# Response of the particle–particle ladder energy of H₂

I take H₂ in the STO-3G basis at a bond length of 1.4 bohr and ask how its correlation energy $E_c$ in the particle–particle random-phase approximation (pp-RPA) moves when I change one thing at a time. For each change I first predict sign and size from the ladder form of the theory and then recompute the energy. I use atomic units, with energies in hartree ($E_h$).

## The pp-RPA is ladder coupled-cluster doubles

My reference is a Hartree–Fock determinant of $N$ electrons in real canonical spin orbitals with energies $\varepsilon$. Indices $i,j,k,l$ are occupied, $a,b,c,d$ are empty, pairs are ordered ($i<j$, $a<b$), and $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$. With a chemical potential $\nu$ I define

$$
\begin{aligned}
A_{ab,cd}&=(\varepsilon_a+\varepsilon_b-2\nu)\,\delta_{ac}\delta_{bd}+\langle ab\|cd\rangle,\\
C_{ij,kl}&=-(\varepsilon_i+\varepsilon_j-2\nu)\,\delta_{ik}\delta_{jl}+\langle ij\|kl\rangle,\\
B_{ab,ij}&=\langle ab\|ij\rangle .
\end{aligned}
$$

The pp-RPA eigenproblem is

$$
Mv=\Omega\,\eta v,\qquad M=\begin{pmatrix}A&B\\B^{\mathsf T}&C\end{pmatrix},\qquad \eta=\begin{pmatrix}1&0\\0&-1\end{pmatrix}. \tag{1}
$$

My premise is that $\nu$ can be chosen to make $M$ positive definite. Then $\eta M$ is similar to the symmetric matrix $M^{1/2}\eta M^{1/2}$, and its eigenvalues are real. By Sylvester's law of inertia there are as many positive roots $\Omega^{N+2}$ as particle pairs and as many negative roots $\Omega^{N-2}$ as hole pairs. The pp-RPA correlation energy is defined as

$$
E_c=\sum\Omega^{N+2}-\operatorname{Tr}A. \tag{2}
$$

I collect the negative roots in a diagonal matrix $\Lambda$, and the upper and lower parts of their eigenvectors in matrices $X$ and $Y$. Since $v^{\mathsf T}Mv=\Omega\,v^{\mathsf T}\eta v$ is positive, these vectors have negative $\eta$-norm, and I can choose $Y^{\mathsf T}Y-X^{\mathsf T}X=1$. Hence $Y$ is invertible. The matrix $T=XY^{-1}$ obeys $T^{\mathsf T}T=1-(YY^{\mathsf T})^{-1}$, so its singular values lie below 1.

Multiplied from the right by $Y^{-1}$, the two block rows of (1) read

$$
AT+B=T\,Y\Lambda Y^{-1},\qquad B^{\mathsf T}T+C=-Y\Lambda Y^{-1}.
$$

Eliminating $Y\Lambda Y^{-1}$ gives the Riccati equation

$$
B+AT+TC+TB^{\mathsf T}T=0. \tag{3}
$$

With $T_{ab,ij}=t_{ij}^{ab}$ its elements are

$$
\begin{aligned}
0={}&\langle ab\|ij\rangle+(\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j)\,t_{ij}^{ab}+\sum_{c<d}\langle ab\|cd\rangle t_{ij}^{cd}\\
&+\sum_{k<l}t_{kl}^{ab}\langle kl\|ij\rangle+\sum_{k<l}\sum_{c<d}t_{kl}^{ab}\langle kl\|cd\rangle t_{ij}^{cd}.
\end{aligned}
$$

This is the amplitude equation of ladder coupled-cluster doubles (ladder CCD). It keeps the driving term, the orbital energies, the particle ladder, the hole ladder and the quadratic term that joins the two ladders.

The trace of the second block row gives $\operatorname{Tr}(B^{\mathsf T}T)=-\sum\Omega^{N-2}-\operatorname{Tr}C$. The trace of $\eta M$ gives $\sum\Omega^{N+2}+\sum\Omega^{N-2}=\operatorname{Tr}A-\operatorname{Tr}C$. Together they turn (2) into

$$
E_c=\operatorname{Tr}(B^{\mathsf T}T)=\sum_{i<j}\sum_{a<b}\langle ij\|ab\rangle t_{ij}^{ab}, \tag{4}
$$

which is the coupled-cluster energy of these amplitudes.

## A response formula for two levels

Two electrons in two spatial orbitals have one hole pair and one particle pair, so $A$, $B$ and $C$ are numbers. I write $S=A+C$ and take $B>0$. The premise on $M$ becomes $S>2B$, and (3) becomes $B+ST+BT^2=0$. With $D=\sqrt{S^2-4B^2}$, the root with $|T|<1$ gives

$$
T=-\frac{2B}{S+D},\qquad E_c=\frac{D-S}{2},\qquad \Omega^{N\pm2}=\frac{A-C\pm D}{2}. \tag{5}
$$

Differentiating $E_c$ and using $4B^2=(S-D)(S+D)$, I get

$$
\frac{d|E_c|}{|E_c|}=(1+\kappa)\frac{dB}{B}-\kappa\frac{dS}{S},\qquad \kappa=\frac SD>1. \tag{6}
$$

A stronger pair coupling $B$ deepens the correlation energy, and a larger pair excitation energy $S$ makes it shallower. To predict a response I need to know what a change does to these two numbers.

## The starting point

Each nucleus carries one normalised function, $\chi_1$ or $\chi_2$, contracted from three normalised s Gaussians. The basis is defined by the exponents 2.22766, 0.405771 and 0.109818, each multiplied by $\zeta^2$ with $\zeta$ = 1.24, and by the coefficients 0.154329, 0.535328 and 0.444635. I hold these fixed, and all my results belong to this two-orbital model.

The integrals follow from the Gaussian product theorem. Primitives with exponents $\alpha,\beta$ at distance $r$ multiply to a Gaussian charge of exponent $p=\alpha+\beta$, centred at their exponent-weighted mean position. Its total charge is $(2\sqrt{\alpha\beta}/p)^{3/2}e^{-\mu r^2}$ with $\mu=\alpha\beta/p$, and the kinetic integral is this charge times $\mu(3-2\mu r^2)$. Unit charges of exponents $p,q$ at distance $d$ interact through $\operatorname{erf}\big(d\sqrt{pq/(p+q)}\big)/d$, a nucleus being the limit $q\to\infty$.

I call the overlap $s$ and the one-electron integrals $h_{11}$ and $h_{12}$. In charge-density notation I set $U=(11|11)$, $V=(11|22)$, $L=(11|12)$ and $Q=(12|12)$. Restricting the reference to a closed shell with inversion symmetry fixes the orbitals as $g,u=(\chi_1\pm\chi_2)/\sqrt{2(1\pm s)}$, with $g$ occupied. Their one-electron, Coulomb and exchange integrals are

$$
\begin{aligned}
h_{g},h_{u}&=\frac{h_{11}\pm h_{12}}{1\pm s},& J_{gg},J_{uu}&=\frac{U+V\pm4\cdot L+2Q}{2(1\pm s)^2},\\
J_{gu}&=\frac{U+V-2Q}{2(1-s^2)},& K&=\frac{U-V}{2(1-s^2)}.
\end{aligned} \tag{7}
$$

The orbital energies are $\varepsilon_g=h_g+J_{gg}$ and $\varepsilon_u=h_u+2J_{gu}-K$. With $A=2(\varepsilon_u-\nu)+J_{uu}$ and $C=2(\nu-\varepsilon_g)+J_{gg}$ I find

$$
B=K,\qquad S=S_0+S_1,\qquad S_0=2(h_u-h_g),\qquad S_1=4\cdot J_{gu}-2\cdot K+J_{uu}-J_{gg}. \tag{8}
$$

At 1.4 bohr the values, in $E_h$, are:

| $J_{gg}$ | $J_{uu}$ | $J_{gu}$ | $B=K$ | $S_0$ | $S_1$ | $S$ | $D$ |
|---|---|---|---|---|---|---|---|
| 0.6746 | 0.6975 | 0.6636 | 0.1813 | 1.554 | 2.315 | 3.869 | 3.852 |

The premise $S>2B$ holds. Equation (5) gives $T$ = −0.0470 and $E_c$ = −8.510 m$E_h$, with $\kappa$ = 1.0044. By (6), one percent on $B$ is therefore worth about two percent on $|E_c|$, and one percent on $S$ about minus one percent.

To tell a response of the Hamiltonian from a response of the ladder sum, I also follow the configuration-interaction (CI) energy. Inversion symmetry couples the determinant $g^2$ to $u^2$ and to none of the four determinants of type $gu$. The coupling is $K$, and the diagonal elements differ by $G=S_0+J_{uu}-J_{gg}$. Measured from the reference energy, the lower eigenvalue is

$$
E_{\rm CI}=\frac{G-\sqrt{G^2+4\cdot K^2}}{2}, \tag{9}
$$

which here is −20.56 m$E_h$.

## Change 1: I move the chemical potential

**Reasoning.** Raising $\nu$ by $\delta\nu$ lowers $A$ by $2\delta\nu$ and raises $C$ by the same amount. Both $S$ and $B$ stay put, so I predict no change in $E_c$. By (5) both roots should fall by $2\delta\nu$. The matrix $M$ stays positive definite as long as neither root crosses zero.

**Calculation.** With $\nu$ midway between $\varepsilon_g$ and $\varepsilon_u$, diagonalising (1) gives the roots 1.937 and −1.915 $E_h$. After a shift $\delta\nu$ = 0.2 $E_h$ they are 1.537 and −2.315 $E_h$. Equation (2) returns −8.510 m$E_h$ before and −8.510 m$E_h$ after, equal to the ladder CCD value.

## Change 2: I add a constant to the interaction

**Reasoning.** I replace $1/r_{12}$ by $1/r_{12}+w$ with $w$ = 0.05 $E_h$. For two electrons this adds $w$ to the Hamiltonian, so $E_{\rm CI}$ cannot move. Each $J$ rises by $w$, while $K$ is unchanged because $g$ and $u$ are orthogonal. By (8), $S$ rises by $4w$, and (6) predicts that $|E_c|$ falls by the fraction $4w/D$, or 5.19 percent. Since $\partial^2|E_c|/\partial S^2=2B^2/D^3$ is positive, the full loss should be smaller than this tangent estimate.

**Calculation.** The new energy is −8.090 m$E_h$, a loss of 4.94 percent. The ladder energy thus depends on the zero of the interaction. The dependence enters through the difference $S-G=4\cdot J_{gu}-2\cdot K$ between the excitation energies in (5) and (9).

## Change 3: I strengthen the interaction

**Reasoning.** I multiply $1/r_{12}$ by $\lambda$. Symmetry still fixes the orbitals, so $B=\lambda K$ and $S=S_0+\lambda S_1$. The coupling grows in proportion to $\lambda$, but part of $S$ grows with it and opposes the gain. At $\lambda=1$, equation (6) gives

$$
\gamma=\frac{d\ln|E_c|}{d\ln\lambda}=1+\kappa-\kappa\frac{S_1}{S}=1+\frac{S_0}{D}.
$$

Because $0<S_0<D$, the growth is faster than linear and slower than quadratic, with $\gamma$ = 1.40. For $\lambda$ = 1.1 I predict a gain of $\gamma(\lambda-1)$, or 14.0 percent.

**Calculation.** Equation (5) gives −9.718 m$E_h$, a gain of 14.2 percent. A pure $\lambda^2$ law would have given 21 percent.

## Change 4: I stretch the bond a little

**Reasoning.** At infinite bond length $R$, the quantities $s$, $h_{12}$, $L$, $Q$ and $V$ vanish. Equations (7) and (8) then give $B\to U/2$ and $S\to U$, where $U$ = 0.7746 $E_h$. My starting $B$ lies below its limit and my starting $S$ above its limit. I therefore expect stretching to raise $B$ and lower $S$, both of which deepen $E_c$.

The slopes of the integrals at the starting point have these signs: $dB/dR$ = 0.0296 and $dS/dR$ = −1.73 $E_h$ per bohr. For a stretch to 1.5 bohr, (6) assigns a gain of 3.28 percent to the coupling and a larger one of 4.49 percent to the excitation energy. My prediction is their sum, 7.76 percent.

**Calculation.** Recomputing all integrals gives $B$ = 0.1843 $E_h$, $S$ = 3.703 $E_h$ and $E_c$ = −9.192 m$E_h$. The gain is 8.01 percent.

## Change 5: I pull the atoms far apart

**Reasoning.** The limits just found give $D\to0$, $T\to-1$ and $E_c\to-U/2$. Since $\kappa$ diverges, I work from (5) instead of the tangent formula. I drop every term that decays as a Gaussian in $R$, which leaves $V=1/R$ and $S_0=0$. All three $J$ then equal $(U+V)/2$, so that $B=(U-V)/2$, $S=U+3\cdot V$ and $G=0$. The premise $S>2B$ holds at every finite $R$ in this regime, and

$$
E_c=\sqrt{2(U+V)V}-\frac{U+3\cdot V}{2},\qquad E_{\rm CI}=-\frac{U-V}{2}.
$$

The two energies share the limit $-U/2$. Their difference, $\sqrt{2(U+V)V}-2\cdot V$, is positive for $V<U$ and decays as $\sqrt{2U/R}$. At 20 bohr I predict $E_c$ = −175.1 m$E_h$, still less than half the limit in magnitude.

**Calculation.** The full integrals give $E_c$ = −175.1 m$E_h$, which is 20.6 times the starting value. The CI energy there is −362.3 m$E_h$, and the common limit is −387.3 m$E_h$.

## Change 6: I make the interaction on-site

**Reasoning.** The half-filled Hubbard dimer has two orthonormal sites, hopping $h_{12}=-t$ and an on-site repulsion $U_H$. Setting $s=V=L=Q=0$ in (7) makes $K$ and all three $J$ equal to $U_H/2$. Then $B=U_H/2$ and $S=4t+U_H$, and (5) and (9) become

$$
E_c=\frac{\sqrt{16t^2+8tU_H}-4t-U_H}{2},\qquad E_{\rm CI}=\frac{4t-\sqrt{16t^2+U_H^2}}{2}. \tag{10}
$$

Their expansions at fixed $t>0$ are

$$
E_c=-\frac{U_H^2}{16t}+\frac{U_H^3}{64t^2}+O(U_H^4),\qquad E_{\rm CI}=-\frac{U_H^2}{16t}+O(U_H^4).
$$

They agree through second order, and the third-order term makes the ladder energy the shallower of the two.

How far apart do the two energies move as the repulsion grows at fixed $t$? The plot shows both energies of (10) and their common second-order term against $U_H/t$, with a vertical line at $U_H/t$ = 0.93 for the dimer that I make from my molecule next. The three curves start together, but the ladder energy stays above $E_{\rm CI}$ by a widening gap, while the second-order term falls below both.

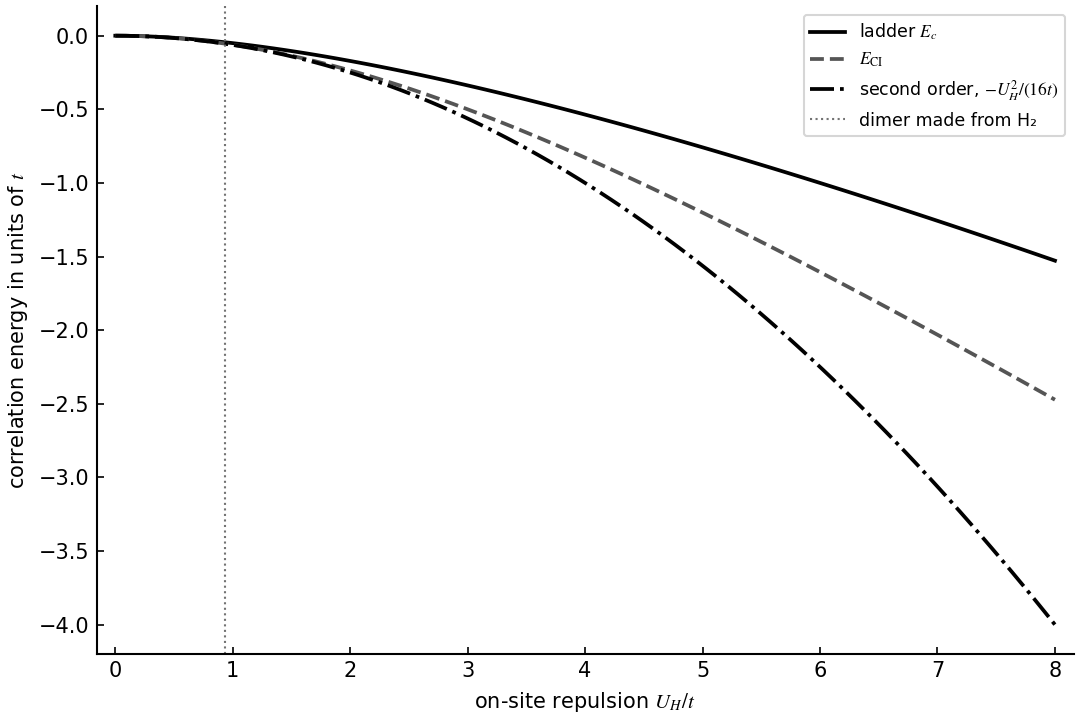

I turn my molecule into such a dimer by lowering the three $J$ to the value of $K$ while keeping $S_0$ and $K$. This sets $t=S_0/4$ = 0.389 $E_h$ and $U_H=2\cdot K$ = 0.363 $E_h$. The coupling is untouched, and the excitation energy drops from $S$ to $S_H$ = 1.917 $E_h$, so $|E_c|$ must grow.

Along the way $\kappa$ rises monotonically to $\kappa_H$ = 1.018. Integrating (6) therefore brackets the growth factor between $S/S_H$ = 2.018 and $(S/S_H)^{\kappa_H}$ = 2.045. In (9), $G$ loses just the difference $J_{uu}-J_{gg}$, which is 1.5 percent of it. I expect $|E_{\rm CI}|$ to grow by about that percentage.

**Calculation.** Equation (10) gives $E_c$ = −17.30 m$E_h$. The growth factor is 2.032, inside the bracket. The CI energy becomes −20.86 m$E_h$, a gain of 1.4 percent. Lowering the Coulomb integrals thus roughly doubles the ladder energy and raises the ratio $E_c/E_{\rm CI}$ from 0.41 to 0.83.